# The relativistic eikonal amplitude

A fast particle that crosses a weak, smooth potential picks up a phase along each straight line through it. The scattering amplitude is the two-dimensional Fourier transform of the resulting change in the wave. We derive this result from the Klein–Gordon and Dirac equations, apply it to a cut-off Coulomb field, and evaluate it for 300 keV electrons on a model gold atom.

## 1. Conventions and premises

A particle of mass $m$ and momentum $p$ arrives along $+z$. Its total energy $E$ includes the rest energy, and the time factor is $e^{-iEt/\hbar}$. We define

$$E^2=p^2c^2+m^2c^4,\qquad k=\frac{p}{\hbar},\qquad v=\frac{pc^2}{E},\qquad \beta=\frac vc .$$

Two identities follow directly:

$$\frac{k}{\hbar v}=\frac{E}{(\hbar c)^2},\qquad pv=\beta^2E<E. \tag{1}$$

The target is a real, static potential energy $V(\mathbf r)$, negative for attraction. It enters the wave equations through $E\to E-V$, and there is no vector potential. The target stays fixed and takes up no energy, so the scattering is elastic.

We write $\mathbf r=(\mathbf b,z)$, where the impact parameter $\mathbf b$ is the position across the beam. The amplitude $f$ is defined by the wave far from the target:

$$\psi\to e^{ikz}+f\,\frac{e^{ikr}}{r}.$$

The incident and outgoing waves have the same speed, so the cross section per solid angle is $|f|^2$. Let $\mathbf k$ and $\mathbf k'$ be their wave vectors and $\theta$ the angle between them. The transfer $\mathbf q=\mathbf k'-\mathbf k$ has

$$q=2k\sin\frac\theta2,\qquad q_z=k(\cos\theta-1)=-\frac{q^2}{2k}.$$

Let $V$ have typical size $V_0$, let it vary over a length $R$, and let it fall off rapidly beyond that length. Define the strength parameter $\chi_0=V_0R/\hbar v$, which obeys

$$\frac{\chi_0}{kR}=\frac{V_0}{pv}. \tag{2}$$

The derivation rests on four premises.

- **P1, short wavelength:** $kR\gg1$.
- **P2, weak potential:** $V_0\ll pv$.
- **P3, limited strength:** $\chi_0V_0/pv\ll1$. This follows from P2 when $\chi_0$ is of order one or less.
- **P4, small angle:** $q^2R/2k\ll1$. With P1 this gives $\theta^2\ll1/kR\ll1$.

## 2. The Klein–Gordon equation and its propagator

The stationary Klein–Gordon equation is

$$\left[(E-V)^2+\hbar^2c^2\nabla^2-m^2c^4\right]\psi=0 .$$

Expand the square, divide by $(\hbar c)^2$ and use (1):

$$(\nabla^2+k^2)\psi=U\psi,\qquad U=\frac{2EV-V^2}{(\hbar c)^2}=\frac{2k}{\hbar v}\,V\left(1-\frac{V}{2E}\right). \tag{3}$$

This is a Helmholtz equation with the source $U\psi$. Its outgoing Green function, or propagator, is $G(\mathbf r)=-e^{ikr}/4\pi r$, which satisfies $(\nabla^2+k^2)G=\delta^3(\mathbf r)$. Adding the incident wave to the wave radiated by the source gives

$$\psi(\mathbf r)=e^{ikz}+\int G(\mathbf r-\mathbf r')\,U(\mathbf r')\,\psi(\mathbf r')\,d^3r' .$$

Far from the target, $k|\mathbf r-\mathbf r'|\to kr-\mathbf k'\cdot\mathbf r'$. The coefficient of $e^{ikr}/r$ is therefore

$$f=-\frac1{4\pi}\int e^{-i\mathbf k'\cdot\mathbf r}\,U\psi\,d^3r. \tag{4}$$

The integrand contains $U$ as a factor. It is thus enough to find $\psi$ within the range of the potential; the propagator carries the wave from there to the detector.

## 3. The wave inside the potential

Split the wave into a fast carrier and an envelope, $\psi=e^{ikz}\varphi$. In (3) the $k^2$ terms cancel, leaving

$$2ik\,\partial_z\varphi+\nabla^2\varphi=\frac{2k}{\hbar v}\,V\left(1-\frac{V}{2E}\right)\varphi .$$

We drop $\nabla^2\varphi$ and $V/2E$, and check both steps below. What remains is a first-order equation along each line of constant $\mathbf b$:

$$\partial_z\varphi=-\frac{iV}{\hbar v}\,\varphi .$$

Upstream the wave is the incident one, so $\varphi\to1$ as $z\to-\infty$. The solution is

$$\varphi=e^{iS},\qquad S(\mathbf b,z)=-\frac1{\hbar v}\int_{-\infty}^{z}V(\mathbf b,z')\,dz'. \tag{5}$$

The phase collected along the whole line is the **eikonal phase**

$$\boxed{\;\chi(\mathbf b)=-\frac1{\hbar v}\int_{-\infty}^{\infty}V(\mathbf b,z)\,dz\;} \tag{6}$$

The factor $1/\hbar v$ has a direct meaning. The local wave number is $\sqrt{(E-V)^2-m^2c^4}/\hbar c$, and its derivative with respect to $V$ at $V=0$ is $-E/\hbar pc^2=-1/\hbar v$. Hence $\chi$ is the first-order change of wave number summed along the path, and attraction makes it positive.

To check the dropped terms, differentiate (5) twice:

$$\nabla^2\varphi=\left[\,i\nabla^2S-(\nabla S)^2\right]\varphi .$$

Inside the potential $S$ is of order $\chi_0$, and each derivative brings a factor $1/R$. The retained term $2k\,\partial_zS$ is then of order $k\chi_0/R$, and it builds up a phase of order $\chi_0$. A term smaller by some ratio changes the exponent by about $\chi_0$ times that ratio. With (1) and (2), the orders of magnitude are:

| Dropped term | Ratio to the retained term | Change of the exponent |
|---|---|---|
| $\nabla^2S$ | $1/kR$ | $V_0/pv$ |
| $(\nabla S)^2$ | $V_0/pv$ | $\chi_0V_0/pv$ |
| $V^2$ part of $U$ | $V_0/E=\beta^2V_0/pv$ | $\beta^2\chi_0V_0/pv$ |

P1 and P2 make the middle column small. P2 and P3 make the last column small, which justifies (5).

## 4. The amplitude

Insert $\psi=e^{ikz}e^{iS}$ and $U=\frac{2k}{\hbar v}\,V$ into (4):

$$f=-\frac{k}{2\pi\hbar v}\int d^2b\;e^{-i\mathbf q\cdot\mathbf b}\int dz\;e^{-iq_zz}\,V\,e^{iS}. \tag{7}$$

Within the potential, $|q_zz|$ is of order $q^2R/2k$, so P4 lets us replace $e^{-iq_zz}$ by 1. The transverse part of $\mathbf q$ has length $q\cos(\theta/2)$. Replacing this length by $q$ changes the phase by about $qR\theta^2/8$, which is smaller than $q^2R/2k$ by the further factor $\theta/4$. From here on, $\mathbf q$ is a transverse vector of length $q$.

By (5), $Ve^{iS}=i\hbar v\,\partial_ze^{iS}$. The inner integral is thus the integral of a derivative:

$$\int_{-\infty}^{\infty}Ve^{iS}\,dz=i\hbar v\left[e^{i\chi(\mathbf b)}-1\right].$$

The factors $\hbar v$ cancel, and $-i=1/i$ gives the **eikonal amplitude**

$$\boxed{\;f(\mathbf q)=\frac{k}{2\pi i}\int d^2b\;e^{-i\mathbf q\cdot\mathbf b}\left[e^{i\chi(\mathbf b)}-1\right]\;} \tag{8}$$

For a spherically symmetric potential, $\chi$ depends on the length $b$ alone. The integral over the direction of $\mathbf b$ gives $2\pi J_0(qb)$, where $J_n$ denotes a Bessel function, so

$$f(q)=-ik\int_0^\infty b\,J_0(qb)\left[e^{i\chi(b)}-1\right]db. \tag{9}$$

## 5. The Dirac equation gives the same amplitude

An electron is described by a four-component wave $\Psi$ with

$$(E-V-H_0)\Psi=0,\qquad H_0=-i\hbar c\,\boldsymbol\alpha\cdot\nabla+\gamma^0mc^2 .$$

In terms of the Pauli matrices $\sigma_j$ and $2\times2$ blocks, we take

$$\alpha_j=\begin{pmatrix}0&\sigma_j\\ \sigma_j&0\end{pmatrix},\qquad \gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

These four matrices anticommute and each squares to one, so $H_0^2=-\hbar^2c^2\nabla^2+m^2c^4$. The free positive-energy spinors, normalised to $u^\dagger u=1$, are

$$u_s(\mathbf k)=\frac1{\sqrt{2E}}\begin{pmatrix}\sqrt{E+mc^2}\;\xi_s\\ s\sqrt{E-mc^2}\;\xi_s\end{pmatrix}.$$

Here $\xi_s$ is a unit two-component spinor with spin along ($s=+1$) or against ($s=-1$) the direction of $\mathbf k$. The label $s$ is the helicity.

**The wave inside the potential.** Apply $E-V+H_0$ to the Dirac equation. The cross terms form the commutator $[H_0,E-V]=i\hbar c\,\boldsymbol\alpha\cdot\nabla V$, and we obtain

$$(\nabla^2+k^2)\Psi=\left(U-\frac{i\,\boldsymbol\alpha\cdot\nabla V}{\hbar c}\right)\Psi .$$

This is (3) with one extra term, which couples the spinor components to the electric field. Its ratio to $U$ is of order $\hbar c/2ER=\beta/2kR$, no larger than the first entry in the table of Section 3. We drop it on the same grounds. Each component then obeys (3), and for incident helicity $s$,

$$\Psi=e^{ikz}e^{iS}\,u_s(\mathbf k). \tag{10}$$

**The outgoing wave.** Write the Dirac equation as $(E-H_0)\Psi=V\Psi$. Since $(E-H_0)(E+H_0)=(\hbar c)^2(\nabla^2+k^2)$, the outgoing propagator is $(E+H_0)G/(\hbar c)^2$.

Far from the target, $-i\nabla$ acting on the outgoing wave becomes $\mathbf k'$. Then $H_0$ becomes a Hermitian matrix $H_0(\mathbf k')$ with eigenvalues $\pm E$. Adding $E$ removes the negative-energy part and leaves

$$E+H_0(\mathbf k')=2E\sum_{s'}u_{s'}(\mathbf k')\,u_{s'}^\dagger(\mathbf k').$$

The coefficient of $u_{s'}(\mathbf k')\,e^{ikr}/r$ in the scattered wave is therefore

$$f_{s's}=-\frac{E}{2\pi(\hbar c)^2}\,u_{s'}^\dagger(\mathbf k')\int e^{-i\mathbf k'\cdot\mathbf r}\,V\Psi\,d^3r .$$

By (1), the prefactor equals that of (7). Inserting (10) gives

$$f_{s's}=f(\mathbf q)\;u_{s'}^\dagger(\mathbf k')\,u_s(\mathbf k),$$

with $f$ from (8).

**The spin factor.** Rotate the two-component spinors through $\theta$ about the normal to the scattering plane. Their overlap with the incident spinor is $\cos(\theta/2)$ for equal helicities and has modulus $\sin(\theta/2)$ for opposite helicities. The energy factors multiply these overlaps by $[(E+mc^2)+ss'(E-mc^2)]/2E$, which is 1 or $mc^2/E$ respectively. Summing over the final helicity,

$$\sum_{s'}|f_{s's}|^2=|f|^2\left[\cos^2\frac\theta2+(1-\beta^2)\sin^2\frac\theta2\right]=|f|^2\left[1-\beta^2\sin^2\frac\theta2\right].$$

By P4, $\theta^2$ is smaller than $1/kR$, an order already dropped. To the order kept, the helicity is unchanged and the Dirac amplitude is (8).

## 6. Three consequences

**The target is a phase object.** For real $V$, the transmission factor $e^{i\chi}$ has modulus one: the target shifts the phase of the wave and leaves its intensity unchanged at the exit. An electron of charge $-e$ in an electrostatic potential $\Phi$ has $V=-e\Phi$, so

$$\chi=C_E\int\Phi\,dz,\qquad C_E=\frac{e}{\hbar v}.$$

The interaction constant $C_E$ converts projected potential into phase. 

**The Born amplitude is the first-order term.** Replacing $e^{i\chi}-1$ by $i\chi$ in (8) gives

$$f_B=\frac{k}{2\pi}\int e^{-i\mathbf q\cdot\mathbf b}\,\chi\,d^2b=-\frac{E}{2\pi(\hbar c)^2}\int e^{-i\mathbf q\cdot\mathbf r}\,V\,d^3r. \tag{11}$$

This expansion calls for $|\chi|\ll1$. P2 does not imply that condition, because by (2) $\chi_0$ is the product of the small number $V_0/pv$ and the large number $kR$.

**The optical theorem holds.** At small angles the element of solid angle is $d^2q/k^2$. Define the total cross section $\sigma$ by integrating $|f|^2$ from (8) over the whole $\mathbf q$ plane. Parseval's theorem gives

$$\sigma=\int\left|e^{i\chi}-1\right|^2d^2b=2\int(1-\cos\chi)\,d^2b=\frac{4\pi}{k}\,\mathrm{Im}\,f(0), \tag{12}$$

where the last step uses (8) at $\mathbf q=0$.

## 7. The cut-off Coulomb field

### The phase

Take a point nucleus of charge $Ze$, screened by a cloud of total charge $-Ze$ with density proportional to $e^{-r^2/a^2}$. Poisson's equation gives the potential energy of an electron as

$$V(r)=-Z\alpha\hbar c\,\frac{\operatorname{erfc}(r/a)}{r}=-Z\alpha\hbar c\,\frac{2}{\sqrt\pi}\int_{1/a}^{\infty}e^{-r^2w^2}\,dw .$$

The scalar $\alpha=e^2/4\pi\varepsilon_0\hbar c$ is the fine-structure constant, and erfc is the complementary error function. The field is Coulombic for $r\ll a$ and is cut off smoothly beyond $a$.

Put $r^2=b^2+z^2$ and insert $V$ into (6). The Gaussian integral over $z$ gives $\sqrt\pi/w$, so

$$\chi(b)=2\eta\int_{1/a}^{\infty}e^{-b^2w^2}\,\frac{dw}{w}=\eta\,E_1\!\left(\frac{b^2}{a^2}\right),\qquad \eta=\frac{Z\alpha}{\beta}. \tag{13}$$

Here $E_1(y)=\int_y^\infty e^{-u}\,du/u$ is the exponential integral. For small $y$ it tends to $-\ln y-\gamma_E$, with $\gamma_E$ Euler's constant. Hence, for $b\ll a$,

$$\chi(b)=-2\eta\ln\frac{b}{b_0},\qquad b_0=a\,e^{-\gamma_E/2}. \tag{14}$$

For attraction the phase is thus $-2\eta\ln b$ plus a constant that contains the cut-off. Repulsion reverses the sign of $\eta$.

Near a line with $b<a$, the field has size up to $Z\alpha\hbar c/b$ and varies over the length $b$. For that line P1–P3 read $kb\gg1$, $kb\gg\eta$ and $kb\gg\eta^2$, so they hold outside a small disc around the nucleus. We define the phase-object model of the atom by using (13) at every $b$. Since $|J_0|\le1$ and $|e^{i\chi}-1|\le2$, a disc of radius $b_c$ contributes at most $kb_c^2$ in modulus to (9).

### The amplitude

For $q>0$, integrate (9) by parts with $qb\,J_0(qb)=d[bJ_1(qb)]/db$. The boundary terms vanish at both ends, and (13) gives $b\,d\chi/db=-2\eta e^{-b^2/a^2}$. With $t=qb$ and $Q=qa$,

$$f=\frac{2\eta k}{q^2}\int_0^\infty J_1(t)\,g(t)\,dt,\qquad g(t)=e^{-t^2/Q^2}\,e^{i\chi(t/q)}. \tag{15}$$

The Born amplitude is the term of first order in $\eta$, obtained by setting $e^{i\chi}=1$ in $g$. The remaining Gaussian–Bessel integral equals $1-e^{-Q^2/4}$, so

$$f_B=\frac{2\eta k}{q^2}\left(1-e^{-q^2a^2/4}\right),\qquad f_B(0)=\frac{\eta ka^2}{2}. \tag{16}$$

### Removing the cut-off

Let $Q\to\infty$ at fixed $\eta$. By (14), $g(t)\,(qb_0)^{-2i\eta}\to t^{-2i\eta}$ at each $t$.

The limit may be taken under the integral for the following reason. For every $Q$ we have $|g|\le1$ and $|dg/dt|\le(1+2\eta)/t$. Integrating by parts with $J_1=-dJ_0/dt$ and using $|J_0(t)|\le t^{-1/2}$, we find that the part of the integral beyond $t=T$ is at most $(3+4\eta)/\sqrt T$, whatever $Q$ is. On the finite range below $T$, dominated convergence applies.

Weber's integral, valid for $-2<\mathrm{Re}\,\mu<1/2$, is

$$\int_0^\infty t^\mu J_1(t)\,dt=2^\mu\,\frac{\Gamma(1+\mu/2)}{\Gamma(1-\mu/2)}.$$

With $\mu=-2i\eta$ it gives

$$f\to\frac{2\eta k}{q^2}\left(\frac{qb_0}{2}\right)^{2i\eta}\frac{\Gamma(1-i\eta)}{\Gamma(1+i\eta)}. \tag{17}$$

The second factor is a positive number raised to an imaginary power, and the third is a ratio of complex conjugates. Both have modulus one, so

$$|f|\to\frac{2\eta k}{q^2}=\frac{Z\alpha\hbar c}{2pv\,\sin^2(\theta/2)}.$$

This equals the Born amplitude (16) in the same limit, for any $\eta$. All higher orders in $\eta$, and the cut-off itself, end up in the phase of $f$. 

At finite $qa$ the two moduli can differ. In the forward direction, $|e^{i\chi}-1|<\chi$ for $\chi>0$, so (9) and (11) give

$$|f(0)|<f_B(0). \tag{18}$$

## 8. Illustration: 300 keV electrons on a gold atom

Take electrons of kinetic energy 300 keV and one atom with $Z$ = 79. For the screening cloud we assume the radius $a$ = 0.4 Å. The phases, amplitudes and cross section below belong to this model atom.

| Quantity | Value |
|---|---|
| Total energy $E$ | 811 keV |
| Speed ratio $\beta$ | 0.777 |
| $pv$ | 489 keV |
| Wavelength $2\pi/k$ | 0.0197 Å |
| Interaction constant $C_E$ | 0.00653 rad/(V nm) |
| Coulomb parameter $\eta$ | 0.742 |

To check the premises on the scale of the atom, set $R=a$ and $V_0=Z\alpha\hbar c/a$, which makes $\chi_0=\eta$. Then $kR$ = 128, $V_0/pv$ = 0.0058 and $\chi_0V_0/pv$ = 0.0043, so P1–P3 are met.

Equation (13) gives a phase of 2.67 rad at $b$ = 0.05 Å and 0.163 rad at $b=a$. The phase exceeds one radian for $b$ below 0.166 Å. The model atom therefore meets the weak-potential premise P2 on the scale $a$ without meeting the Born condition $|\chi|\ll1$.

With $x=b/a$ and $\chi=\eta E_1(x^2)$, equation (9) becomes

$$f=ka^2\int_0^\infty x\,J_0(qa\,x)\left[\sin\chi+i(1-\cos\chi)\right]dx .$$

Numerical integration gives the following values, listed beside the Born amplitude (16).

| $\theta$ (rad) | $qa$ | $f_B$ (Å) | $\lvert f\rvert$ (Å) | $\lvert f\rvert/f_B$ | $\arg f$ (rad) |
|---|---|---|---|---|---|
| 0 | 0 | 19.0 | 16.2 | 0.853 | 0.433 |
| 0.01 | 1.28 | 15.6 | 13.0 | 0.837 | 0.504 |
| 0.02 | 2.55 | 9.35 | 7.51 | 0.803 | 0.743 |
| 0.03 | 3.83 | 5.04 | 4.04 | 0.801 | 1.14 |
| 0.04 | 5.11 | 2.90 | 2.46 | 0.849 | 1.55 |

The P4 parameter $q^2a/2k$ reaches 0.10 in the last row. A central disc of radius $b_c$ = 0.02 Å, at whose edge $kb_c$ = 6.4, contributes at most 0.13 Å to any of the eikonal amplitudes.

The Born amplitude (16) is real and positive, so the last two columns would read 1 and 0 if it agreed with (9). In the forward direction the eikonal modulus is instead 0.853 times the Born value, in accord with (18), and the amplitude has a phase of 0.433 rad. Its imaginary part is 6.78 Å, which by (12) gives the model atom a total elastic cross section of 0.267 Å².

The scattering angle $\theta$ varies continuously in the figure, which compares the eikonal modulus $|f|$ with the Born amplitude (16) and the Coulomb limit $2\eta k/q^2$ at fixed $\eta$ = 0.742 and $a$ = 0.4 Å for 300 keV electrons. At small angles screening holds both amplitudes far below the Coulomb curve, with $|f|$ lower than $f_B$. As $\theta$ grows, the Born amplitude joins that curve first, and $|f|$ approaches it more slowly, in accord with the limit (17).

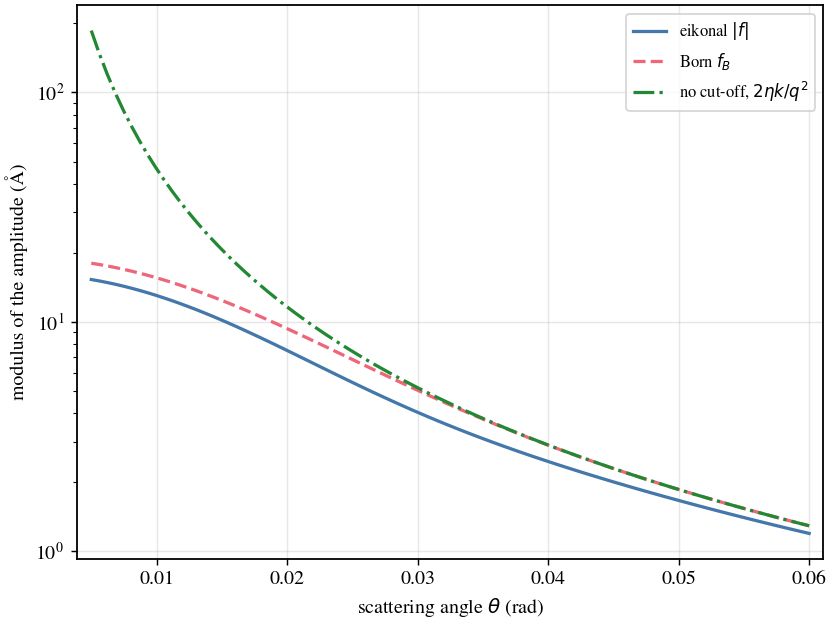

